After a gate, a tensor-network state is compressed by adjusting two neighbouring tensors in turn. With one fixed, the cost is quadratic in the other, $a$, and its minimum solves $Ra=S$, with $R$ positive definite. Scale the gated state to norm 1. At the solution $a_*$ the cost is $1-a_*^\dagger Ra_*\ge0$, and a deviation $\delta a$ adds $\delta a^\dagger R\,\delta a$.

Noise $\delta R$ of size $\epsilon\rho_{\max}$ gives $\delta a\approx-R^{-1}\delta R\,a_*$. With $\rho_{\max},\rho_{\min}$ the extreme eigenvalues of $R$ and $\kappa$ their ratio,

$$\delta f\le\frac{(\epsilon\rho_{\max})^2\|a_*\|^2}{\rho_{\min}}\le(\epsilon\kappa)^2,$$

since $\|a_*\|^2\le1/\rho_{\min}$.

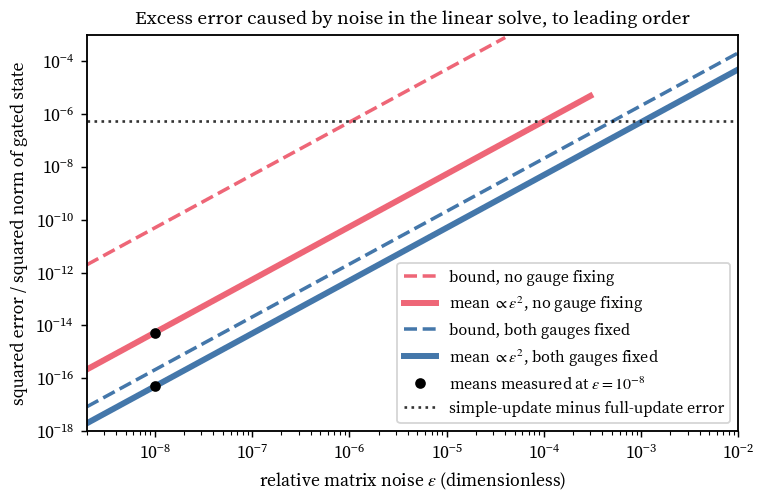

**Dashed lines:** this bound, for one gate on a 4×4 Ising lattice. Gauge fixing changes bases, not the state, yet lowers $\kappa$. At equal height $\epsilon\kappa$ is equal, so the sideways shift from salmon to blue is the ratio of the two $\kappa$: about 500.

**Black dots:** random noise, added to $R$ after any gauge fixing. Both obey the bound, but only blue lies close to it. Saturation would need $a_*$ itself to lie along the weakest direction of $R$.

**Solid lines:** the dots extended by the $\epsilon^2$ law. Their sideways shift is the real gain in tolerance to noise from the solve; errors made before gauge fixing are merely carried along. Compare it with 500.

**Dotted line:** the accuracy won over a cheaper simple update. Where a solid line crosses it, noise has consumed the whole advantage.